Relativistic Thomas-Fermi kinetic energy: limits, scaling and collapse

Premises and scales

Hartree atomic units are used (ħ = m = e = 4πε₀ = 1), so that c = 1/α = 137.04. The electrons occupy positive-energy states, two per wave vector, with kinetic energy ε(k) = c√(k² + c²) − c². Each volume element is treated as a uniform Fermi gas at zero temperature, with Fermi wave number kF = (3π²n)^(1/3). The nucleus is a fixed point charge Z. Exchange, correlation and gradient terms are omitted, which leaves

E[n] = T − Z ∫ (n/r) d³r + U,   T = ∫ t(n) d³r,   (1)

where t is the kinetic energy density and U = ½ ∫∫ n(r)n(r′)/|r − r′| d³r d³r′ is the Hartree energy.

The gas has one dimensionless parameter, b = kF/c. It equals 1 at the density c³/(3π²), or 5.87 × 10²⁹ cm⁻³. The nucleus brings in γ = Z/c. The substitution r = ρ/Z, n = Z³ν(ρ) gives b = γ(3π²ν)^(1/3), so E/Z² depends on Z and c through γ in the kinetic term and through a factor 1/Z in the Hartree term. Three lengths stand in the ratio 1 : γ : γ². They are the K-shell radius 1/Z, the reduced Compton wavelength 1/c, and the distance Z/c² at which the Coulomb attraction equals the rest energy.

Small and large Fermi momentum

Summing ε(k) over the Fermi sphere, with x = k/c, gives

t = (c⁵/π²) ∫₀ᵇ x² [√(1 + x²) − 1] dx
  = (c⁵/(8π²)) [b(1 + 2b²)√(1 + b²) − asinh b] − nc².   (2)

For small b, insert √(1 + x²) − 1 = x²/2 − x⁴/8 + x⁶/16 − … and use n = c³b³/(3π²):

t = (3/10) kF² n [1 − 5b²/28 + 5b⁴/72 − …].   (3)

The integrand has branch points at x = ±i, so this series converges for b < 1 and diverges for b > 1. For large b, the expansion √(1 + x²) − 1 = x − 1 + 1/(2x) + O(x⁻³) gives

t = (3/4) c kF n [1 − 4/(3b) + 1/b² + O(b⁻⁴ ln b)].   (4)

The first correction in (4) is the subtracted rest energy nc².

The leading terms, t₀ = (3/10)kF²n and t∞ = (3/4)c kF n, scale as n^(5/3) and n^(4/3). Both are upper bounds on t, because √(1 + x²) − 1 lies below both x²/2 and x. They cross at b = 5/2, where t is 0.609 times their common value.

The Euler equation at a point nucleus

Consider spherical densities with a fixed electron number N and Lagrange multiplier μ. From (2), dt/dn = c²[√(1 + b²) − 1]. Stationarity of (1) sets this equal to w(r) = μ + Z/r − vH(r), where vH is the Hartree potential. Solving for kF gives kF² = 2w + w²/c², so that

n = (2w + w²/c²)^(3/2)/(3π²)   (5)

where w > 0, and n = 0 elsewhere.

Suppose that N is finite. Then

r vH(r) = 4π ∫₀^∞ n(s) s² min(1, r/s) ds

tends to zero as r → 0, by dominated convergence. Hence rw → Z for any finite μ, and (5) gives

n → Z³/(3π²c³r³)   as r → 0.   (6)

The integral of 4πr²n then diverges logarithmically at the origin, contradicting the supposition. For Z > 0 and finite c, the Euler equation has no normalisable spherical solution.

To locate the crossover, take the unscreened model with vH = 0 and μ = 0. With rc = Z/(2c²), equation (5) becomes

n = (2Z/r)^(3/2) (1 + rc/r)^(3/2)/(3π²) = γ³ (1 + r/rc)^(3/2)/(3π²r³).   (7)

For r ≫ rc this is the nonrelativistic r^(−3/2) profile times 1 + 3rc/(2r) + …. For r ≪ rc it is (6) times 1 + 3r/(2rc) + …. The two asymptotes cross at rc, which is γ²/2 times the K-shell radius.

Cut the density off inside a radius R. The number of electrons between R and an outer radius L is

N(R, L) = (4γ³/(3π)) [G(L/rc) − G(R/rc)],
G(x) = (2/3)(x + 4)√(1 + x) − 2 asinh(1/√x),   (8)

since G′(x) = (1 + x)^(3/2)/x. For small x, G = ln(x/4) + 8/3 + 3x/2 + …, so each tenfold reduction of R ≪ rc adds (4γ³/(3π)) ln 10 electrons. The energy diverges faster than the number. By (4) and (6), t − Zn/r → −Z⁴/(12π²c³r⁴), whose volume integral outside R has the leading term −Z⁴/(3πc³R).

For large x, G approaches (2/3)x^(3/2). Taking c → ∞ at fixed R and L therefore gives

N(R, L) → (8/(9π)) (2Z)^(3/2) [L^(3/2) − R^(3/2)],   (9)

which stays finite as R → 0. The limits c → ∞ and R → 0 do not commute.

Collapse under uniform scaling

Restore the Hartree term and take a trial density holding q electrons,

n(r) = (qζ³/π) exp(−2ζr).   (10)

The number inside r is Q(r) = q[1 − (1 + 2ζr + 2ζ²r²) exp(−2ζr)]. The nuclear attraction is −qZζ, and U = ∫ (nQ/r) d³r = 5q²ζ/16.

The Fermi wave number is k₀ exp(−2ζr/3), with k₀ = (3πq)^(1/3) ζ and central parameter b₀ = k₀/c. A state of wave number k is thus occupied inside the radius (3/(2ζ)) ln(k₀/k). Integrating first over that sphere and setting u = k/k₀ gives

T = (27/2) qc² ∫₀¹ u² ln³(1/u) [√(1 + b₀²u²) − 1] du.   (11)

The moments ∫₀¹ uᵖ ln³(1/u) du = 6/(p + 1)⁴ yield the two limits

T = T₀ [1 − (1/4)(5/7)⁴ b₀² + …],   T₀ = (1/2)(3/5)⁴ q k₀²,   for b₀ ≪ 1,
T = T∞ [1 − 256/(81b₀) + 8/b₀² + …],   T∞ = (81/256) q c k₀,   for b₀ ≫ 1.   (12)

Here T₀ and T∞ are the integrals of t₀ and t∞, and they cross at b₀ = 4.88. Since T₀ ∝ ζ², the nonrelativistic kinetic energy outgrows the attraction as the density contracts. In contrast T∞ ∝ ζ scales like both Coulomb terms, so that

E ≤ qSζ and E/ζ → qS as ζ → ∞,
S(q) = (81/256)(3πq)^(1/3) c + 5q/16 − Z.   (13)

By (11), E is convex in ζ, and its slope rises from −q(Z − 5q/16) to qS. If the initial slope is negative and S > 0, there is a single minimum at finite ζ. If S < 0, the energy falls without bound.

S increases with q from S(0) = −Z, so it has one zero qc and is negative for q < qc. Solving S = 0 by iteration in the Hartree term gives

qc = q₀ [1 − 15q₀/(16Z) + …],   q₀ = (256γ/81)³/(3π),   (14)

for q₀ ≪ Z. This collapsing charge scales as γ³, like the coefficient of the logarithm in (8).

For any N > 0, let a part q smaller than both qc and N contract, and keep the other N − q electrons in a fixed exponential density. The repulsion between the two parts stays bounded. The bound T∞ is proportional to the 4/3 power of the L^(4/3) norm of n, and the norm of the contracting part grows as ζ^(3/4). By the triangle inequality, the fixed part adds at most O(ζ^(1/4)) to that bound. Thus E ≤ qSζ + O(ζ^(1/4)) → −∞, and the functional (1) is unbounded below for every Z > 0.

The K shell of lead

For Z = 82, γ = 0.598. The K-shell radius is 645 fm, the reduced Compton wavelength is 386 fm, and rc = 116 fm.

Model the K shell by (10) with q = 2 and an assumed exponent ζ/Z = 1, leaving out the other electrons. The following results belong to this model. The central parameter is b₀ = 1.59, above the convergence limit of (3) and below the crossover of (12). The region with b > 1 extends to (3/(2ζ)) ln b₀, which is 450 fm, and holds 16.6 % of the shell's charge. The kinetic energies are:

Nonrelativistic limit T₀: 6172 hartree
T₀ with its first correction: 5153 hartree
Full integral (11): 5443 hartree
Ultrarelativistic limit T∞: 1.892 × 10⁴ hartree

Relativity lowers T by 11.8 %, whereas the first correction predicts the larger reduction of 16.5 %.

The model shell holds 0.0117 electrons inside rc. With an assumed cutoff R = 7 fm, the unscreened Euler profile (7) holds 0.399 electrons between R and rc, against 0.0597 from the nonrelativistic formula (9). For R ≪ rc each further decade adds 0.209 electrons. By the small-x form of G, the count inside rc reaches the two electrons of a full K shell at R = 1.7 × 10⁻⁷ fm.

For the whole shell, S(2) = 34.0 is positive. Minimising E with (11) gives ζ = 1.76 Z, compared with 1.08 Z when T₀ replaces T, so relativity contracts the shell by a finite amount under uniform scaling. The zero of S lies at qc = 0.712, with leading estimate q₀ = 0.718. The scaling minimum is therefore not a global minimum of (1): any part of the shell smaller than 0.712 electrons can contract onto the point nucleus and lower the energy without bound.

The energy minimum moves to larger ζ as the charge q decreases, and it disappears at qc. The figure shows the energy per electron of the trial density (10), divided by Z², against ζ/Z for Z = 82, with the full kinetic energy (11). The curves for q = 2 and q = 1 turn upward because S > 0, the curve for q = qc levels off towards E/q = −c², and the curve for q = 1/2, where S = −9.15, falls without bound.

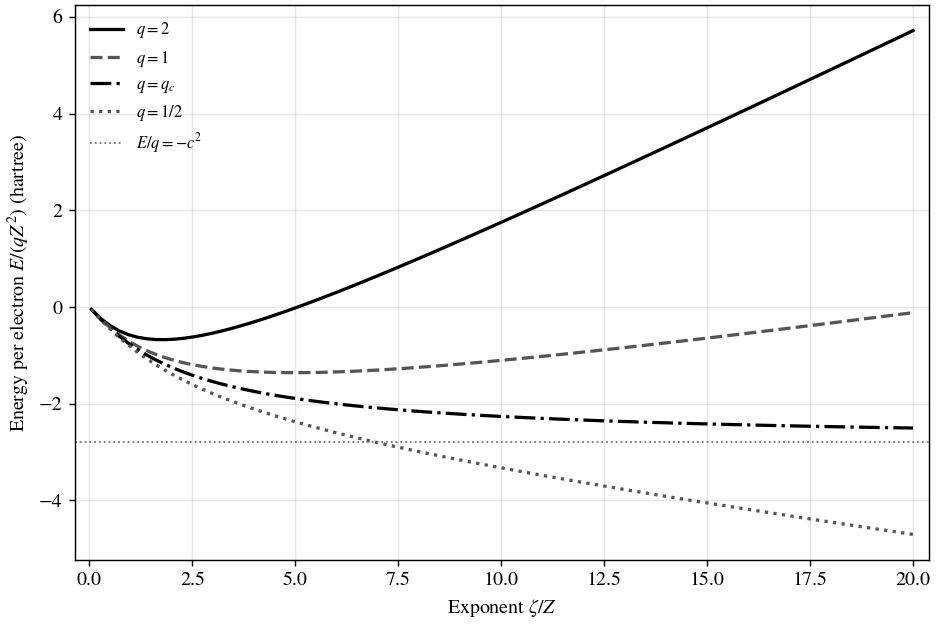

